## Alloy composition at which the first oxide changes

An alloy of A and B is exposed to oxygen whose potential is raised slowly from a low value. One of the two metals reaches its oxidation threshold first, and which one depends on the composition. This section derives the composition at which the first oxide changes from $\mathrm{BO}_n$ to $\mathrm{AO}_m$, and shows that it is unique.

### Premises and conventions

1. The temperature $T$ is fixed. The alloy is a single solution phase for all mole fractions $x=x_{\mathrm A}$, with $x_{\mathrm B}=1-x$. Its molar Gibbs energy $G_m(x)$ satisfies $G_m''(x)>0$ for $0<x<1$, which is the condition of stability against unmixing.
2. The possible oxides are $\mathrm{AO}_m$ and $\mathrm{BO}_n$, with $m,n>0$. Each is a pure solid of unit activity. Mixed oxides and oxygen dissolved in the alloy are excluded.
3. Oxygen is an ideal gas with standard pressure $p^\circ=1$ bar. The oxygen potential is $\phi=RT\ln(p_{\mathrm{O_2}}/p^\circ)$. The Gibbs energies of the condensed phases are taken as independent of pressure.
4. Activities refer to the pure metals in the crystal structure of the alloy: $\mu_i=\mu_i^\circ+RT\ln a_i$. As $x\to1$, $a_{\mathrm A}\to1$ and $a_{\mathrm B}\to0$; as $x\to0$, the roles are exchanged.
5. An oxide "forms" when its formation from the alloy and the gas lowers the Gibbs energy. Interface and strain energies are set to zero, and the first trace of oxide leaves the alloy composition unchanged.

The energies $g_{\mathrm A}$ and $g_{\mathrm B}$ are the standard Gibbs energies of formation of the oxides from the reference metals, per mole of $\mathrm{O_2}$:

$$\frac{2}{m}\,\mathrm A+\mathrm{O_2}\to\frac{2}{m}\,\mathrm{AO}_m\quad(g_{\mathrm A}),\qquad
\frac{2}{n}\,\mathrm B+\mathrm{O_2}\to\frac{2}{n}\,\mathrm{BO}_n\quad(g_{\mathrm B}).$$

### The two oxidation thresholds

Let the first reaction consume $d\xi$ moles of $\mathrm{O_2}$. The alloy loses $(2/m)\,d\xi$ moles of A at chemical potential $\mu_{\mathrm A}$, so

$$\frac{dG}{d\xi}=\frac{2}{m}\mu^\circ_{\mathrm{AO}_m}-\frac{2}{m}\left(\mu_{\mathrm A}^\circ+RT\ln a_{\mathrm A}\right)-\left(\mu^\circ_{\mathrm{O_2}}+\phi\right).$$

The standard terms combine to $g_{\mathrm A}$, which leaves

$$\frac{dG}{d\xi}=g_{\mathrm A}-\frac{2RT}{m}\ln a_{\mathrm A}-\phi .$$

This is negative when $\phi$ exceeds the threshold $\phi_{\mathrm A}$. The same steps for B give $\phi_{\mathrm B}$:

$$\phi_{\mathrm A}=g_{\mathrm A}-\frac{2RT}{m}\ln a_{\mathrm A},\qquad
\phi_{\mathrm B}=g_{\mathrm B}-\frac{2RT}{n}\ln a_{\mathrm B}.$$

Diluting a metal lowers its activity and therefore raises its threshold. As $\phi$ rises, the oxide with the lower threshold forms first.

### The changeover condition

Define

$$\Lambda(x)=\frac1m\ln a_{\mathrm A}-\frac1n\ln a_{\mathrm B}.$$

Subtracting the thresholds gives

$$\phi_{\mathrm A}-\phi_{\mathrm B}=g_{\mathrm A}-g_{\mathrm B}-2RT\,\Lambda(x).$$

Both oxides start together when this difference vanishes, that is, when $\Lambda=(g_{\mathrm A}-g_{\mathrm B})/(2RT)$. Exponentiation gives

$$\boxed{\;\frac{a_{\mathrm A}^{1/m}}{a_{\mathrm B}^{1/n}}=\exp\!\left[\frac{g_{\mathrm A}-g_{\mathrm B}}{2RT}\right]\;}$$

If the left side is larger than the right, then $\phi_{\mathrm A}<\phi_{\mathrm B}$ and $\mathrm{AO}_m$ forms first. If it is smaller, $\mathrm{BO}_n$ forms first.

### One composition satisfies the condition

The chemical potentials follow from the molar Gibbs energy by the tangent construction:

$$\mu_{\mathrm A}=G_m+(1-x)G_m',\qquad \mu_{\mathrm B}=G_m-xG_m'.$$

Differentiation cancels the terms in $G_m'$:

$$\frac{d\mu_{\mathrm A}}{dx}=(1-x)G_m'',\qquad \frac{d\mu_{\mathrm B}}{dx}=-xG_m''.$$

Since $d\ln a_i/dx=(1/RT)\,d\mu_i/dx$,

$$\frac{d\Lambda}{dx}=\frac{G_m''}{RT}\left[\frac{1-x}{m}+\frac{x}{n}\right]>0 .$$

By premise 4, $\Lambda\to-\infty$ as $x\to0$ and $\Lambda\to+\infty$ as $x\to1$. A continuous, strictly increasing function with these limits takes each real value once. The changeover composition $x^*$ therefore exists and is unique. For $x>x^*$, the A-rich side, $\mathrm{AO}_m$ forms first; for $x<x^*$, $\mathrm{BO}_n$ does. "A-rich" is measured from $x^*$, not from $x=1/2$.

The derivatives also give the shape of the stability limit. The alloy is free of oxide as long as $\phi$ lies below the smaller of $\phi_{\mathrm A}$ and $\phi_{\mathrm B}$. For $x<x^*$ this limit is $\phi_{\mathrm B}$, which rises with $x$. For $x>x^*$ it is $\phi_{\mathrm A}$, which falls with $x$. The alloy of composition $x^*$ therefore remains free of oxide up to the highest oxygen potential.

### Regular solution and dilute limit

To turn activities into compositions, take a regular solution with interaction energy $W$:

$$G_m=x\mu_{\mathrm A}^\circ+(1-x)\mu_{\mathrm B}^\circ+RT\left[x\ln x+(1-x)\ln(1-x)\right]+Wx(1-x).$$

The tangent construction yields

$$\ln a_{\mathrm A}=\ln x+\frac{W}{RT}(1-x)^2,\qquad
\ln a_{\mathrm B}=\ln(1-x)+\frac{W}{RT}x^2 .$$

Here $G_m''=RT/[x(1-x)]-2W$. Because $x(1-x)\le1/4$, this is positive at every composition when $W<2RT$, and premise 1 is then met.

Now let $\mathrm{BO}_n$ be much the more stable oxide, so that $(g_{\mathrm A}-g_{\mathrm B})/(2RT)$ is large and positive. Since $\Lambda$ increases without bound towards $x=1$, the changeover moves towards pure A. There $\ln a_{\mathrm A}\to0$ and $\ln a_{\mathrm B}\to\ln x_{\mathrm B}+W/RT$. The changeover condition becomes

$$-\frac1n\left(\ln x_{\mathrm B}^*+\frac{W}{RT}\right)=\frac{g_{\mathrm A}-g_{\mathrm B}}{2RT},$$

and hence, to leading order,

$$x_{\mathrm B}^*\simeq\exp\!\left[-\frac{W}{RT}-\frac{n\,(g_{\mathrm A}-g_{\mathrm B})}{2RT}\right].$$

### Numerical illustration: a model Cu–Al barrier alloy

Let A be Cu and B be Al, at 700 K. The model admits the oxides $\mathrm{Cu_2O}$ and $\mathrm{Al_2O_3}$. Per metal atom these are $\mathrm{CuO}_{1/2}$ and $\mathrm{AlO}_{3/2}$, so $m=1/2$ and $n=3/2$. The alloy is treated as a regular solution on one lattice. The energies are assumed parameters of the model:

- $g_{\mathrm{Cu}}$ = −240 kJ per mole of $\mathrm{O_2}$,
- $g_{\mathrm{Al}}$ = −970 kJ per mole of $\mathrm{O_2}$,
- $W$ = −50 kJ/mol.

The changeover condition reads

$$\frac{a_{\mathrm{Cu}}^{2}}{a_{\mathrm{Al}}^{2/3}}=\exp\!\left[\frac{g_{\mathrm{Cu}}-g_{\mathrm{Al}}}{2RT}\right].$$

The exponent is 62.7, and the right side is 1.72 × 10²⁷. Solving $\phi_{\mathrm{Cu}}=\phi_{\mathrm{Al}}$ numerically with the full regular-solution activities gives an aluminium fraction $x_{\mathrm{Al}}^*$ = 7.53 × 10⁻³⁸. The dilute formula gives 7.53 × 10⁻³⁸.

One mole of alloy atoms at this fraction would hold $N_{\mathrm A}x_{\mathrm{Al}}^*$ = 4.53 × 10⁻¹⁴ aluminium atoms, which is less than one. A one-mole sample thus cannot realise the changeover composition: with no aluminium atom it lies on the copper-rich side, and with a single one its aluminium fraction already exceeds $x_{\mathrm{Al}}^*$.

For a barrier alloy with $x_{\mathrm{Al}}$ = 0.01, the activities are $a_{\mathrm{Cu}}$ = 0.989 and $a_{\mathrm{Al}}$ = 2.20 × 10⁻⁶. The thresholds follow:

| First trace of oxide | Threshold formula | Oxygen potential (kJ per mole of $\mathrm{O_2}$) |
|---|---|---|
| $\mathrm{Al_2O_3}$ | $g_{\mathrm{Al}}-\frac43RT\ln a_{\mathrm{Al}}$ | -868.9 |
| $\mathrm{Cu_2O}$ | $g_{\mathrm{Cu}}-4RT\ln a_{\mathrm{Cu}}$ | -239.7 |

The aluminium threshold is lower by 629.2 kJ per mole of $\mathrm{O_2}$. In this model $\mathrm{Al_2O_3}$ is therefore the first oxide of the barrier alloy, although copper is its majority component.

The aluminium fraction $x_{\mathrm{Al}}$ is varied on a logarithmic scale, and the two oxidation thresholds are plotted at 700 K with $g_{\mathrm{Cu}}$, $g_{\mathrm{Al}}$ and $W$ held at the values above. Dilution raises $\phi_{\mathrm{Al}}$ steadily, while $\phi_{\mathrm{Cu}}$ stays almost flat until aluminium is no longer dilute. The curves cross at $x_{\mathrm{Al}}^*$, far to the left of the fraction that corresponds to one aluminium atom per mole of alloy, so $\mathrm{Al_2O_3}$ has the lower threshold from that fraction up to the barrier alloy.

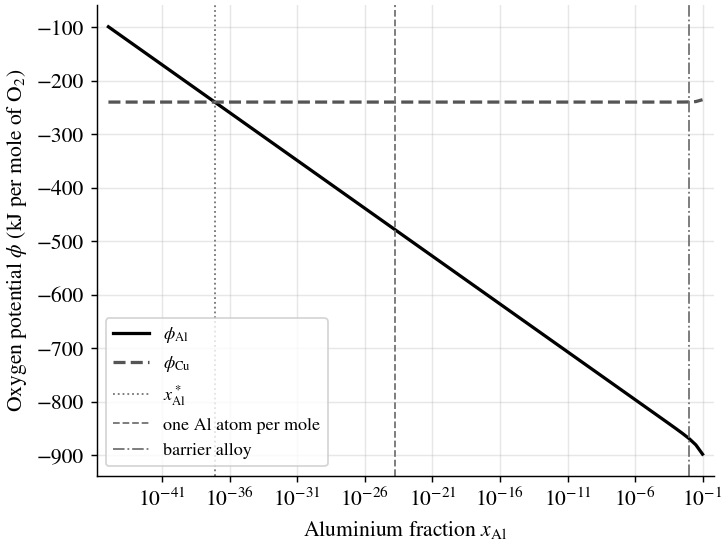

